\section*{Switching limits of a cascode voltage-switch gate}

\subsection*{Circuit and conventions}

Two PMOS transistors $P_1$ and $P_2$ have their sources at $V_{DD}$. The drain of $P_1$ is output $X$ and the drain of $P_2$ is output $Y$; the gate of $P_1$ is tied to $Y$ and the gate of $P_2$ to $X$. An NMOS network connects each output to ground. Initially $V_X=V_{DD}$ and $V_Y=0$, with both networks off. At time zero the network at $X$ receives the gate voltage $V_I$, while the network at $Y$ stays off. The question is whether $X$ can be pulled down far enough to flip the latch.

The devices obey the square law without leakage, channel-length modulation or body effect. Each output has a constant capacitance to fixed potentials, and the internal nodes of the networks store no charge. The gain factor is $k=\mu C_{ox}W/L$, so a saturated transistor with gate overdrive $V$ carries $kV^2/2$. The abbreviations are
\begin{equation}
V_o=V_I-V_{Tn}>0,\qquad V_p=|V_{Tp}|,\qquad 0<V_p<V_{DD}.
\end{equation}

The worked example is a four-high NMOS stack in a model gate with $V_{DD}=$ 1.8 V and $V_I=$ 1.2 V. Its assumed thresholds are $V_{Tn}=$ 0.4 V and $V_p=$ 0.45 V. The assumed ratio of the gain factor $k_1$ of one stacked NMOS to the gain factor $k_p$ of one PMOS is 8. All numerical results below belong to this model.

\subsection*{Reducing the stack to one transistor}

Let $N$ equal NMOS transistors be in series, all with gate voltage $V_I$. Number their nodes from $V_0=0$ at ground to $V_N=V_X$ at the output. In both triode operation and saturation, the current of transistor $j$ is
\begin{equation}
I=\frac{k_1}{2}\left[F(V_{j-1})-F(V_j)\right],\qquad
F(V)=\left[\max(V_o-V,0)\right]^2 .
\end{equation}
The same current flows through every transistor. Adding the $N$ equations cancels all internal terms:
\begin{equation}
I=\frac{k_1}{2N}\left[V_o^2-F(V_X)\right].
\end{equation}
This is the current of one transistor with
\begin{equation}
k_n=\frac{k_1}{N}.
\end{equation}
For $N=4$ the equivalent gain factor is therefore reduced fourfold. When the stack is saturated, $F(V_X)=0$, and the internal nodes lie at
\begin{equation}
V_j=V_o\left(1-\sqrt{1-\frac{j}{N}}\right),\qquad j<N .
\end{equation}
In the example the source of the top transistor sits at 0.400 V. The voltage is shared unequally because each higher transistor has less gate overdrive.

\subsection*{The switching condition}

$P_2$ turns on when $X$ falls below
\begin{equation}
V_s=V_{DD}-V_p .
\end{equation}
Until then nothing charges $Y$, so $V_Y=0$ and $P_1$ has the full overdrive $V_{DD}-V_p$. At $V_X=V_s$ its source-drain voltage is $V_p$. If $V_p\le V_{DD}/2$, $P_1$ is in triode operation and supplies
\begin{equation}
I_P=k_p\left[(V_{DD}-V_p)V_p-\frac{V_p^2}{2}\right].
\end{equation}
If $V_o\le V_{DD}-V_p$, the stack is saturated at the same point and draws $I_N=k_nV_o^2/2$. The latch flips when $I_N>I_P$, which gives
\begin{equation}
\frac{k_n}{k_p}>R,\qquad
R=\frac{2(V_{DD}-V_p)V_p-V_p^2}{(V_I-V_{Tn})^2}
=\frac{V_p(2V_{DD}-3V_p)}{V_o^2}.
\end{equation}

The comparison at this one voltage is both necessary and sufficient. As $V_X$ falls from $V_{DD}$ to $V_s$, $I_P$ does not decrease and $I_N$ does not increase. The net pull-down current is therefore smallest at $V_s$.

If that smallest value is positive, $X$ passes $V_s$ and $P_2$ begins to charge $Y$. A rising $V_Y$ weakens $P_1$, so the net current at $V_s$ still points downward and $X$ cannot return. $Y$ then rises to $V_{DD}$, $P_1$ turns off, and $X$ discharges to ground.

If the smallest value is zero or negative, the two currents balance at some $V_X\ge V_s$. $X$ cannot cross this equilibrium, $P_2$ stays off, and the latch keeps its state.

In the example $R=$ 1.58. Since $k_n=k_1/4$, each stacked transistor needs $k_1/k_p>$ 6.33. The assumed ratio of 8 meets this requirement.

\subsection*{Dimensional analysis}

The condition contains $k_n$, $k_p$, $V_{DD}$, $V_p$ and $V_o$. Their units are built from two independent ones, the ampere and the volt, so three dimensionless groups remain:
\begin{equation}
\rho=\frac{k_n}{k_p}=\frac{k_1}{Nk_p},\qquad
p=\frac{V_p}{V_{DD}},\qquad
u=\frac{V_o}{V_{DD}} .
\end{equation}
With $q=1-p$, the condition becomes
\begin{equation}
\rho>R(p,u)=\frac{p(2-3p)}{u^2},\qquad p\le\tfrac12,\quad u\le q .
\end{equation}
Multiplying all voltages, thresholds included, by one factor leaves $R$ unchanged. Scaling both gain factors together also changes nothing: wider transistors throughout do not repair a gate that fails to flip.

The fractional sensitivities express the same scaling. Within the stated region,
\begin{equation}
\frac{\partial\ln R}{\partial\ln V_p}=\frac{2-6p}{2-3p},\qquad
\frac{\partial\ln R}{\partial\ln V_{DD}}=\frac{2}{2-3p},\qquad
\frac{\partial\ln R}{\partial\ln V_o}=-2 .
\end{equation}
Each derivative holds the other two voltages fixed, and the three sum to zero. For the example they are 0.400, 1.60 and $-2$. Of the three, a given small fractional change in the NMOS overdrive has the largest effect.

\subsection*{Where the crossovers lie}

Outside the stated region one or both devices change their mode of operation at $V_s$. For $p\ge1/2$, $P_1$ is saturated there, and $p(2-3p)$ is replaced by $q^2$. For $u\ge q$, the stack is in triode operation, and $u^2$ is replaced by $2uq-q^2$. The argument for comparing currents at $V_s$ used their monotonic behavior and remains valid. The four cases are:

\begin{center}
\begin{tabular}{lll}
\hline
 & stack saturated, $u\le q$ & stack triode, $u\ge q$\\
\hline
$P_1$ triode, $p\le1/2$ & $R=p(2-3p)/u^2$ & $R=p(2-3p)/(2uq-q^2)$\\
$P_1$ saturated, $p\ge1/2$ & $R=q^2/u^2$ & $R=q/(2u-q)$\\
\hline
\end{tabular}
\end{center}

The boundaries $p=1/2$ and $u=1-p$ meet at $p=u=1/2$. The expressions agree on each shared boundary. In volts the crossovers are
\begin{equation}
V_p=\frac{V_{DD}}{2},\qquad V_I=V_{Tn}+V_{DD}-V_p .
\end{equation}
For the example these are $V_p=$ 0.900 V and $V_I=$ 1.75 V. The operating point lies below both, in the upper left case of the table.

\subsection*{Small and large PMOS threshold}

Hold $u$ fixed with $0<u<1$ and let $p$ become small. Then
\begin{equation}
R=\frac{2p}{u^2}\left(1-\frac{3p}{2}\right).
\end{equation}
The leading term treats $P_1$ as a conductance $k_pV_{DD}$ across which the voltage $V_p$ must be developed. The correction has two parts: a fraction $p$ comes from the reduced gate overdrive and a fraction $p/2$ from the curvature of the triode characteristic.

A larger threshold asks $X$ to fall further, but it also weakens $P_1$. While the stack is saturated, the two effects balance where the derivative of $p(2-3p)$ vanishes:
\begin{equation}
p=\frac13,\qquad R_{\max}=\frac{1}{3u^2}.
\end{equation}
This is the maximum over $p$ within the saturated-stack region when $u\le2/3$, because that region then includes $p=1/3$. For the example it occurs at $V_p=$ 0.600 V and equals 1.69. A ratio $k_n/k_p$ above this value makes the gate flip for every PMOS threshold that keeps the stack saturated at $V_s$.

The balance between the further fall of $X$ and the weakening of $P_1$ appears as the maximum of $R$ against $V_p$, plotted for three input voltages with $V_{DD}=$ 1.8 V and $V_{Tn}=$ 0.4 V held fixed. Above the boundary $u=q$ the stack is saturated at $V_s$ and below it in triode operation, while $P_1$ is saturated to the right of the vertical line. The two lower inputs have their maximum at $V_p=$ 0.600 V, above the boundary; for $V_I=V_{DD}$ the stack is already in triode operation at the maximum, which lies at a slightly higher threshold.

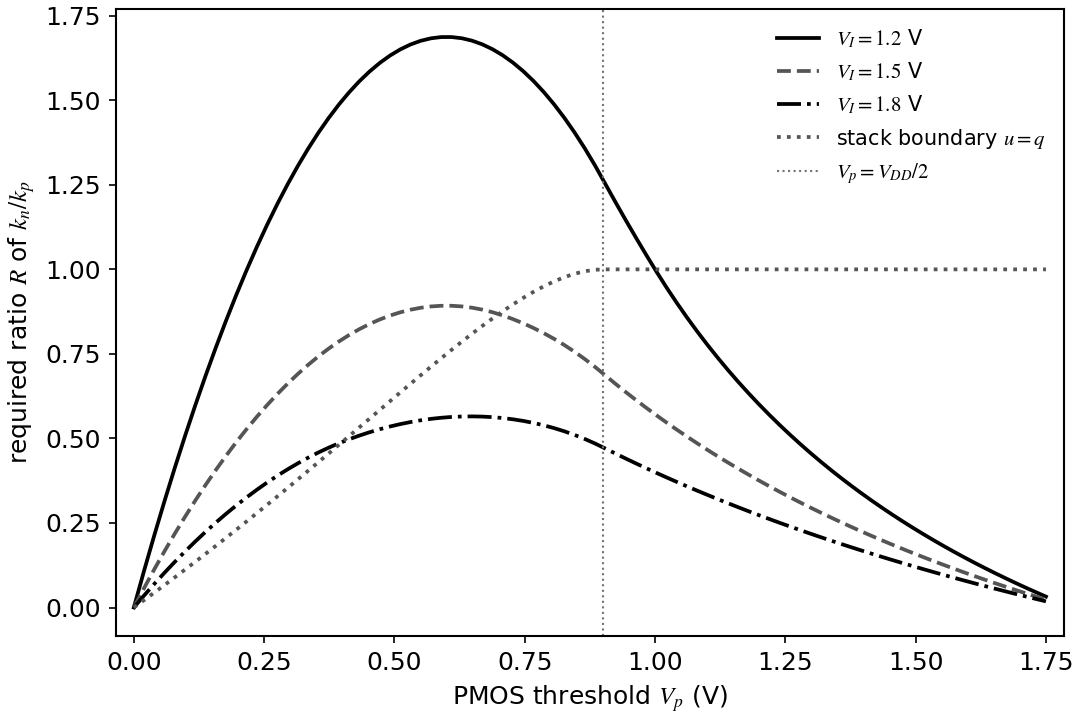

At the other end $V_p$ approaches $V_{DD}$, so $q$ becomes small and the lower right case applies:
\begin{equation}
R=\frac{q}{2u-q}=\frac{q}{2u}\left(1+\frac{q}{2u}+\cdots\right).
\end{equation}
The requirement vanishes linearly because the saturated PMOS current falls as $q^2$ while the triode NMOS current falls as $q$.

\subsection*{Small and large input overdrive}

As $V_I$ approaches $V_{Tn}$ from above, the stack is saturated at $V_s$ and $R$ grows as $1/V_o^2$. Within the square law this dependence has no correction until $V_o=V_{DD}-V_p$. Beyond that crossover, with $p\le1/2$,
\begin{equation}
R=\frac{p(2-3p)}{2uq}\left(1+\frac{q}{2u}+\cdots\right),\qquad u\gg q .
\end{equation}
More overdrive now pays back with the first power, since the stack acts as a conductance proportional to $V_o$.

Solving the condition for the input gives the lowest voltage that flips the latch. For $p\le1/2$,
\begin{equation}
\frac{V_{I,\min}-V_{Tn}}{V_{DD}}=
\begin{cases}
\sqrt{p(2-3p)/\rho}, & \rho\ge\rho_c,\\[4pt]
\dfrac q2+\dfrac{p(2-3p)}{2q\rho}, & \rho\le\rho_c,
\end{cases}
\qquad
\rho_c=\frac{p(2-3p)}{q^2}.
\end{equation}
A strong NMOS network lies on the square-root branch. For a weak one the second term dominates as $\rho\to0$, and the relative correction from the first term is $\rho/\rho_c$.

In the example $\rho=$ 2 and $\rho_c=$ 0.556, so the square-root branch applies. It gives $V_{I,\min}=$ 1.11 V, which leaves an input margin of 88.5 mV.

\subsection*{Short and tall stacks}

Since $\rho=k_1/(Nk_p)$, the required transistor ratio grows linearly with stack height:
\begin{equation}
\frac{k_1}{k_p}>N R .
\end{equation}
If the transistors are not resized, the minimum overdrive instead grows as $\sqrt N$ up to
\begin{equation}
N_c=\frac{k_1}{k_p\rho_c},
\end{equation}
and linearly in $N$ beyond it. The example has $N_c=$ 14.4, so a four-high stack is on the square-root side. At fixed $V_I$ the height must satisfy $N<k_1/(k_pR)$. This bound is 5.06, and the tallest stack that flips has five transistors.

The table gives the lower bound on $k_1/k_p$ for two input levels. At $V_I=V_{DD}$ the stack is in triode operation at $V_s$, and the upper right case is used.

\begin{center}
\begin{tabular}{ccc}
\hline
$N$ & $V_I=$ 1.2 V & $V_I=V_{DD}=$ 1.8 V\\
\hline
1 & 1.58 & 0.517\\
2 & 3.16 & 1.03\\
3 & 4.75 & 1.55\\
4 & 6.33 & 2.07\\
\hline
\end{tabular}
\end{center}

\subsection*{High and low supply}

The effect of $V_{DD}$ depends on whether the input follows it. First hold $V_I$ and both thresholds fixed, as in a gate driven from a separate, lower supply. At large $V_{DD}$,
\begin{equation}
R=\frac{2V_pV_{DD}}{V_o^2}\left(1-\frac{3V_p}{2V_{DD}}\right).
\end{equation}
The requirement rises linearly with the supply, because the latch gets stronger while the stack does not. A given ratio $\rho$ therefore sets an upper supply limit
\begin{equation}
V_{DD,\max}=\frac12\left(\frac{\rho V_o^2}{V_p}+3V_p\right).
\end{equation}
For the example it is 2.10 V. As the supply is lowered, the stack enters triode operation at $V_{DD}=V_p+V_o=$ 1.25 V, and $P_1$ becomes saturated at $V_{DD}=2V_p=$ 0.900 V. Close to $V_{DD}=V_p$ the requirement tends to $(V_{DD}-V_p)/(2V_o)$.

Now let the input swing to the supply, $V_I=V_{DD}$, and take equal thresholds, $V_{Tn}=V_p$. Then $u=q$, and the gate sits on the boundary between stack saturation and triode operation. For $p\le1/2$,
\begin{equation}
R=\frac{p(2-3p)}{(1-p)^2}=1-\left(\frac{1-2p}{1-p}\right)^2 ,
\end{equation}
while for $1/2\le p<1$ the table of cases gives $R=1$. At high supply, where $p$ is small,
\begin{equation}
R=2p\left(1+\frac p2+\cdots\right).
\end{equation}
Here the requirement falls as the supply rises, opposite to the case of fixed input. It never exceeds 1, so $k_1>Nk_p$ is sufficient at every supply above the common threshold.

\subsection*{Close to and far above the limit}

The time $t_s$ that $X$ takes to reach $V_s$ shows what a small strength margin costs. Take a step input, $p<1/2$, and a stack that is saturated down to $V_s$. Let $C$ be the capacitance at $X$ and define
\begin{equation}
\tau=\frac{C}{k_pV_{DD}},\qquad J=\rho u^2,\qquad
\varepsilon=\frac{\rho}{R}-1>0 .
\end{equation}
With $d=(V_{DD}-V_X)/V_{DD}$, the current balance at $X$ gives
\begin{equation}
\frac{t_s}{\tau}=\int_0^p\frac{dd}{J/2-qd+d^2/2}.
\end{equation}
Since $J=p(2-3p)(1+\varepsilon)$ and $q^2-p(2-3p)=(1-2p)^2$, the denominator is $[(q-d)^2-w^2]/2$ with
\begin{equation}
w^2=(1-2p)^2-p(2-3p)\varepsilon .
\end{equation}
For $w^2>0$ the integral is
\begin{equation}
\frac{t_s}{\tau}=\frac1w\ln\frac{(q-w)(1-2p+w)}{(q+w)(1-2p-w)} .
\end{equation}

Near the limit, $1-2p-w$ tends to $p(2-3p)\varepsilon/[2(1-2p)]$. Hence
\begin{equation}
\frac{t_s}{\tau}\simeq\frac{1}{1-2p}\ln\frac{4(1-2p)^2}{(2-3p)^2\,\varepsilon},
\qquad \varepsilon\to0 .
\end{equation}
The delay diverges logarithmically: each tenfold reduction of the margin adds $\tau\ln10/(1-2p)$.

Far above the limit, expanding the integrand in $1/J$ gives
\begin{equation}
\frac{t_s}{\tau}=\frac{2p}{J}\left[1+\frac{p(3-4p)}{3J}+\cdots\right].
\end{equation}
The first term is discharge by the stack alone. The second is the leading delay caused by the opposing PMOS.

The example has $\varepsilon=$ 0.264 and $t_s=$ 2.64 $\tau$. If $k_1$ is reduced until $\varepsilon=$ 0.01, the closed form gives $t_s=$ 8.39 $\tau$ and the logarithmic limit gives 8.32 $\tau$.

\subsection*{Sizing sequence}

\begin{enumerate}
\item Form $p=V_p/V_{DD}$ and $u=(V_I-V_{Tn})/V_{DD}$ from the lowest input level that must flip the latch.
\item Compare $p$ with $1/2$ and $u$ with $1-p$, and take $R$ from the table of cases.
\item Multiply $R$ by the stack height $N$ to obtain the lower bound on $k_1/k_p$.
\item Raise $k_1/k_p$ above this bound until the margin $\varepsilon$ gives an acceptable $t_s$.
\end{enumerate}

For the four-high stack these steps give the bound $k_1/k_p>$ 6.33. The chosen ratio of 8 exceeds it by 26.4 percent.